# Depth at which two molecular fragments lose their spatial correlation

**Problem.** A molecular ion breaks up at the surface of an amorphous target, and its fragments undergo independent small-angle scattering. Find the mean-square lateral separation of two fragments as a function of depth, and the depth at which their root-mean-square (rms) separation reaches a chosen distance $R_c$. Evaluate this depth for a pair of boron atoms from $\mathrm{B_{10}H}_x^+$ in a model of amorphous silicon.

## 1. Premises and conventions

The target fills the half-space $z>0$, and the beam runs along the $z$ axis. Bold letters denote two-component vectors in the plane normal to the beam. Fragment $i$ ($i=1,2$) crosses the plane at depth $z$ at the lateral position $\boldsymbol\rho_i(z)$, with the slope $\boldsymbol\theta_i=d\boldsymbol\rho_i/dz$. The lateral separation is

$$\mathbf r(z)=\boldsymbol\rho_1(z)-\boldsymbol\rho_2(z).$$

Both positions are taken at the same depth, so an offset along the beam is no part of $\mathbf r$. Angle brackets denote the average over collision histories and over orientations of the incoming molecule. Angles are laboratory angles in radians.

**P1. Small angles.** Each single deflection and the accumulated angle are small, and we work to lowest order in them. Path length then equals depth, successive deflections add as vectors, and $\theta=(\theta_x^2+\theta_y^2)^{1/2}$ is the space angle between the direction of flight and the beam axis.

**P2. Random target.** The collisions along a path form a Poisson process of rate $\nu=N\sigma$ per unit length, where $N$ is the number density of atoms and $\sigma$ the total cross section. The deflections $\boldsymbol\chi$ in different collisions are independent, with uniformly distributed azimuth and finite mean square. The mean-square space angle per unit path is

$$k=\nu\langle\chi^2\rangle=N\int\chi^2\,d\sigma . \tag{1}$$

**P3. Constant energy.** The two fragments are atoms of the same kind and energy. The coefficient $k$ is held at its entry value over the depths considered.

**P4. Independent fragments.** The fragments exert no force on each other, and their collision sequences are statistically independent.

**P5. Entry.** Both fragments enter parallel to the beam, $\boldsymbol\theta_i(0)=0$. Their initial lateral separation $\mathbf r_0$ is independent of the later collisions, and its mean square is written $r_0^2$.

**P6. Criterion.** The pair is said to lose its spatial correlation at the depth $z_c$ where $\langle r^2\rangle=R_c^2$, with a chosen distance $R_c>r_0$.

## 2. Deflection in a thin slice

Consider one fragment and drop its index. Divide the interval from $0$ to $z$ into $J$ slices of thickness $\Delta s=z/J$. Let $\boldsymbol\eta_m$ be the sum of the deflections suffered in slice $m$.

A uniformly distributed azimuth gives $\langle\boldsymbol\chi\rangle=0$, and hence $\langle\boldsymbol\eta_m\rangle=0$. If the slice contains $n$ collisions, the mean square of their sum is

$$\Big\langle\Big|\sum_{j=1}^{n}\boldsymbol\chi_j\Big|^2\Big\rangle=\sum_{j}\langle\chi_j^2\rangle+\sum_{j\ne l}\langle\boldsymbol\chi_j\rangle\cdot\langle\boldsymbol\chi_l\rangle=n\langle\chi^2\rangle .$$

The cross terms factorise because the deflections are independent, and they vanish because each has zero mean. The Poisson average of $n$ is $\nu\,\Delta s$, so Eq. (1) gives $\langle\eta_m^2\rangle=k\,\Delta s$. Disjoint slices of a Poisson process are independent. Therefore

$$\langle\boldsymbol\eta_m\cdot\boldsymbol\eta_l\rangle=\begin{cases}k\,\Delta s, & m=l,\\ 0, & m\ne l.\end{cases} \tag{2}$$

By P1 and P5 the slope at depth $z$ is $\boldsymbol\theta(z)=\sum_m\boldsymbol\eta_m$. Squaring and using Eq. (2) leaves $J$ equal terms:

$$\langle\theta^2(z)\rangle=Jk\,\Delta s=kz . \tag{3}$$

## 3. Lateral displacement of one fragment

The displacement from the point of entry is

$$\mathbf u(z)=\boldsymbol\rho(z)-\boldsymbol\rho(0)=\int_0^z\boldsymbol\theta(s)\,ds .$$

A deflection $\boldsymbol\chi$ at depth $s$ adds $\boldsymbol\chi$ to the slope at every later depth. It therefore contributes $(z-s)\boldsymbol\chi$ to $\mathbf u(z)$, the remaining path $z-s$ acting as a lever arm.

Assign the deflection of slice $m$ to the depth $s_m=m\,\Delta s$. This changes each lever arm by at most $\Delta s$, which tends to zero as $J\to\infty$. Then

$$\mathbf u(z)=\sum_{m=1}^{J}(z-s_m)\,\boldsymbol\eta_m,\qquad\langle\mathbf u\rangle=0 .$$

In the mean square, Eq. (2) removes the products of different slices. With $j=J-m$,

$$\langle u^2\rangle=k\,\Delta s\sum_{m=1}^{J}(z-s_m)^2=\frac{kz^3}{J^3}\sum_{j=0}^{J-1}j^2=kz^3\,\frac{(J-1)(2J-1)}{6J^2}.$$

The first sum is a Riemann sum, and the limit $J\to\infty$ gives

$$\langle u^2(z)\rangle=\int_0^z k\,(z-s)^2\,ds=\frac{kz^3}{3}. \tag{4}$$

The integral form rests on the independence of the slices, so it also holds with a prescribed function $k(s)$ under the integral sign.

**Check by the direction correlation.** For $s'<s$, the slope $\boldsymbol\theta(s)$ equals $\boldsymbol\theta(s')$ plus later deflections, which are independent of it and have zero mean. Hence $\langle\boldsymbol\theta(s')\cdot\boldsymbol\theta(s)\rangle=\langle\theta^2(s')\rangle=ks'$. The regions $s'<s$ and $s'>s$ contribute equally to the square of the integral for $\mathbf u$, so

$$\langle u^2\rangle=2\int_0^z ds\int_0^s ks'\,ds'=\int_0^z ks^2\,ds=\frac{kz^3}{3},$$

in agreement with Eq. (4).

## 4. Separation of the pair

The separation at depth $z$ is the initial separation plus the difference of the two displacements:

$$\mathbf r=\mathbf r_0+\mathbf u_1-\mathbf u_2 .$$

Squaring and averaging gives

$$\langle r^2\rangle=r_0^2+\langle u_1^2\rangle+\langle u_2^2\rangle+2\langle\mathbf r_0\cdot(\mathbf u_1-\mathbf u_2)\rangle-2\langle\mathbf u_1\cdot\mathbf u_2\rangle .$$

The terms after $r_0^2$ are evaluated as follows.

- By P3 and Eq. (4), $\langle u_1^2\rangle=\langle u_2^2\rangle=kz^3/3$.
- By P5 the term containing $\mathbf r_0$ factorises into $2\langle\mathbf r_0\rangle\cdot\langle\mathbf u_1-\mathbf u_2\rangle$. It vanishes because each displacement has zero mean.
- By P4, $\langle\mathbf u_1\cdot\mathbf u_2\rangle=\langle\mathbf u_1\rangle\cdot\langle\mathbf u_2\rangle=0$.

Thus

$$\boxed{\langle r^2(z)\rangle=r_0^2+\frac{2}{3}\,kz^3} \tag{5}$$

The factor 2 counts the two independent fragments. The factor $1/3$ is the average of the squared lever arm over the path, in units of $z^2$.

The coefficient in Eq. (5) refers to the space angle. By azimuthal symmetry the mean-square angle per unit path projected on one plane is $k_p=k/2$, and in that convention the last term reads $4k_pz^3/3$.

## 5. The depth of decorrelation

For $k>0$ the right side of Eq. (5) starts at $r_0^2$ and increases strictly and without bound. For $R_c>r_0$ the criterion P6 therefore has one positive solution. Setting

$$r_0^2+\frac23\,kz_c^3=R_c^2$$

and solving for the depth gives

$$\boxed{z_c=\left[\frac{3\,(R_c^2-r_0^2)}{2k}\right]^{1/3}} \tag{6}$$

Since $k$ is an inverse length, the bracket is a volume and $z_c$ is a length. At fixed $R_c$ and $r_0$ the depth varies as $k^{-1/3}$, so an eightfold increase of $k$ halves it. In the limit $r_0/R_c\to0$ it varies as $R_c^{2/3}$.

Eliminating $k$ between Eqs. (5) and (6) gives the scaled form

$$\langle r^2(z)\rangle=r_0^2+(R_c^2-r_0^2)\left(\frac{z}{z_c}\right)^3 . \tag{7}$$

At half the depth $z_c$, the mean square has completed one eighth of its growth from $r_0^2$ to $R_c^2$.

The derivation used the first two moments of the deflections and no assumption about the shape of the distribution of $r$. Markov's inequality, applied to the non-negative variable $r^2$, bounds the fraction of pairs that are separated by $R_c$ or more at a given depth:

$$P(r\ge R_c)\le\frac{\langle r^2(z)\rangle}{R_c^2}. \tag{8}$$

## 6. The inputs for a cluster ion

**Energy of one fragment.** Let the ion $\mathrm{B_{10}H}_x^+$ have the kinetic energy $E_{\rm cl}$, and let every atom keep the velocity of the cluster at break-up. Kinetic energy is then shared in proportion to mass. With boron mass $M_1$ and hydrogen mass $M_{\rm H}$, one boron atom carries

$$E=\frac{M_1}{10M_1+xM_{\rm H}}\,E_{\rm cl}. \tag{9}$$

**Initial lateral separation.** Let the two atoms be a distance $d$ apart, with their axis at the angle $\psi$ to the beam. Their lateral separation is $d\sin\psi$. For isotropically oriented molecules,

$$r_0^2=\frac{d^2}{2}\int_0^\pi\sin^2\psi\,\sin\psi\,d\psi=\frac23\,d^2 . \tag{10}$$

**Scattering coefficient.** Let the deflections arise from elastic collisions with target atoms of mass $M_2>M_1$, initially at rest, and let electrons cause no deflection. If the projectile momentum changes in magnitude from $p$ to $p'$ while turning through $\chi$, the momentum transfer $q$ obeys

$$q^2=(p-p')^2+4pp'\sin^2\frac{\chi}{2}.$$

Energy conservation gives $p^2-p'^2=(M_1/M_2)\,q^2$. The difference $p-p'$ is thus of second order in $q$, and to lowest order $q=p\chi$. With $p^2=2M_1E$, the recoil energy is

$$T=\frac{q^2}{2M_2}=\frac{M_1}{M_2}\,E\chi^2 .$$

The nuclear stopping force $S_n$ is the mean energy given to recoils per unit path. Under P1 it follows from Eq. (1) that

$$S_n=N\int T\,d\sigma=\frac{M_1}{M_2}\,Ek,\qquad\text{so}\qquad k=\frac{M_2}{M_1}\,\frac{S_n}{E}. \tag{11}$$

Substitution in Eq. (6) expresses the depth through the stopping force:

$$z_c=\left[\frac{3M_1E\,(R_c^2-r_0^2)}{2M_2S_n}\right]^{1/3}. \tag{12}$$

## 7. Range of validity

Equations (5) and (6) hold under P1 to P5. The smallness of each single deflection is assumed. The following steps turn the requirement of a small accumulated angle in P1 into a condition on the inputs and give the effect of relaxing P3 or P5.

**Accumulated angle (P1).** By Eqs. (3) and (6), the rms angle $\theta_c$ of one fragment at $z_c$ satisfies

$$\theta_c^2=kz_c=\left[\frac32\,k^2\,(R_c^2-r_0^2)\right]^{1/3}.$$

Choose a largest admissible rms angle $\theta_{\max}$. The requirement $\theta_c\le\theta_{\max}$ is equivalent to $k^2\le2\theta_{\max}^6/[3(R_c^2-r_0^2)]$. At fixed $S_n$, Eq. (11) converts it into a lower limit on the energy:

$$E\ge E_{\min}=\frac{M_2}{M_1}\,\frac{S_n}{\theta_{\max}^3}\left[\frac32\,(R_c^2-r_0^2)\right]^{1/2}. \tag{13}$$

**Slowing down (P3).** Replace P3 by continuous slowing with constant nuclear and electronic stopping forces $S_n$ and $S_e$. The energy at depth $s$ is then $E(1-s/L)$, where $L=E/(S_n+S_e)$. Equation (11) gives $k(s)=k/(1-s/L)$, with $k$ the entry value. The integral in Eq. (4), taken for both fragments, yields for $z<L$

$$\langle r^2\rangle=r_0^2+2k\int_0^z\frac{(z-s)^2}{1-s/L}\,ds=r_0^2+2kL^3\,g(z/L). \tag{14}$$

With $y=z/L$ and the substitution $v=1-s/L$,

$$g(y)=\int_{1-y}^{1}\frac{(v-1+y)^2}{v}\,dv=-y+\frac32y^2-(1-y)^2\ln(1-y).$$

Expansion of the logarithm gives $g=y^3/3+y^4/12+\dots$, so the scattering term of Eq. (5) is multiplied by $1+z/(4L)+\dots$. Let $z_s$ be the depth at which Eq. (14) reaches $R_c^2$. It obeys $z_s^3\,[1+z_s/(4L)+\dots]=z_c^3$, and the cube root gives, to first order in $z_c/L$,

$$z_s\simeq z_c\left(1-\frac{z_c}{12L}\right). \tag{15}$$

To this order the relative reduction of the depth is one twelfth of the fraction $z_c/L$ of the energy lost on the way.

**Initial divergence (P5).** Let the fragments start with a small relative slope $\boldsymbol\gamma$ that is independent of the later collisions. The vector $\mathbf r_0$ in Section 4 is then replaced by $\mathbf r_0+\boldsymbol\gamma z$, which gives

$$\langle r^2\rangle=r_0^2+2\langle\mathbf r_0\cdot\boldsymbol\gamma\rangle z+\langle\gamma^2\rangle z^2+\frac23\,kz^3 .$$

For a break-up that drives the fragments apart, $\langle\mathbf r_0\cdot\boldsymbol\gamma\rangle\ge0$ and both added terms are non-negative. Equation (6) is then an upper bound on the depth of decorrelation.

## 8. Numerical illustration: a boron pair in model amorphous silicon

**Data.** Take $\mathrm{B_{10}H}_x^+$ with $x$ = 14 and $E_{\rm cl}$ = 200 keV. The masses are $M_1$ = 11 amu, $M_{\rm H}$ = 1 amu and, for silicon, $M_2$ = 28 amu. The tolerance on the rms angle is set at $\theta_{\max}$ = 0.3 rad.

The following parameters are assumed, and the results belong to the model that they define:

- an assumed distance $d$ = 0.25 nm between the two boron atoms, with isotropic orientation;
- an assumed correlation distance $R_c$ = 1 nm;
- an assumed nuclear stopping force $S_n$ = 60 eV/nm, attributed to small-angle collisions as P1 requires;
- an assumed electronic stopping force $S_e$ = 100 eV/nm, which enters the check of P3.

**Inputs to the formula.** Equation (9) gives the energy per boron atom, $E$ = 17.7 keV. Equation (10) gives the initial rms lateral separation, $r_0$ = 0.204 nm. Equation (11) gives $k$ = 0.00861 rad²/nm.

**Depth.** The mean square has to grow by $R_c^2-r_0^2$ = 0.958 nm². Equation (6) then gives $z_c^3$ = 167 nm³, and so $z_c$ = 5.51 nm.

Equations (3) and (5) give the approach to this depth:

| $z/z_c$ | Depth (nm) | rms angle of one fragment (rad) | rms lateral separation (nm) |
|---|---|---|---|
| 0 | 0 | 0 | 0.204 |
| 1/4 | 1.38 | 0.109 | 0.238 |
| 1/2 | 2.75 | 0.154 | 0.402 |
| 3/4 | 4.13 | 0.189 | 0.668 |
| 1 | 5.51 | 0.218 | 1 |

At $z=z_c/2$, Eq. (8) bounds the fraction of pairs with $r\ge R_c$ by 16.1 per cent.

The rms lateral separation stays close to $r_0$ just below the surface and then rises ever more steeply as the $z^3$ term of Eq. (5) takes over. The curves show it for $E_{\rm cl}$ = 200 keV and for two and four times this energy, with $r_0$ = 0.204 nm and the assumed $S_n$ = 60 eV/nm held fixed. The first curve crosses $R_c$ at $z_c$ = 5.51 nm, and each doubling of the energy halves $k$ and moves the crossing deeper by the factor $2^{1/3}$.

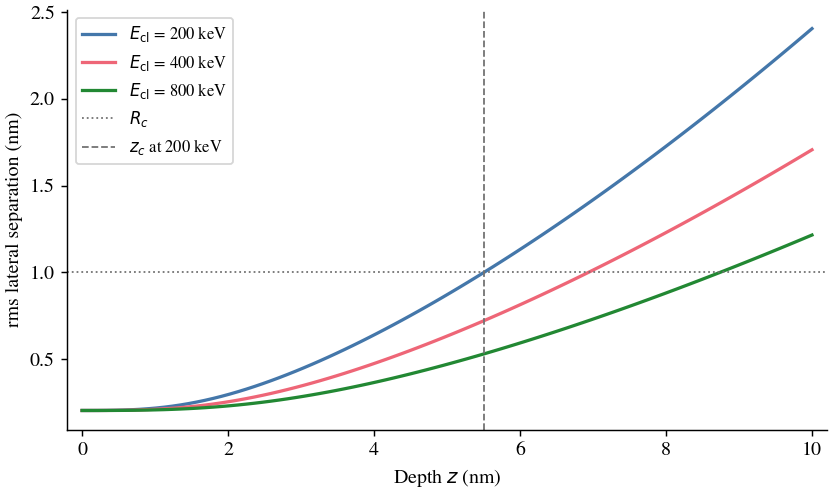

**Check of the accumulated angle.** The rms angle at $z_c$ is $\theta_c$ = 0.218 rad, which is below $\theta_{\max}$. At the assumed $S_n$, Eq. (13) sets the lower limit $E_{\min}$ = 6.78 keV per boron atom. By Eq. (9) this corresponds to a cluster energy of 76.5 keV, which the chosen beam exceeds.

**Check of the energy loss.** The slowing length is $L$ = 111 nm, so a fragment loses 4.97 per cent of its energy on the way to $z_c$. Equation (15) predicts a reduction of the depth by 0.41 per cent. Solving Eq. (14) numerically for $\langle r^2\rangle=R_c^2$ gives $z_s$ = 5.48 nm, which lies less than one per cent below $z_c$.

**Answer.** In this model the rms lateral separation of the boron pair grows from 0.204 nm at the surface to $R_c$ = 1 nm at the depth $z_c$ = **5.51 nm**.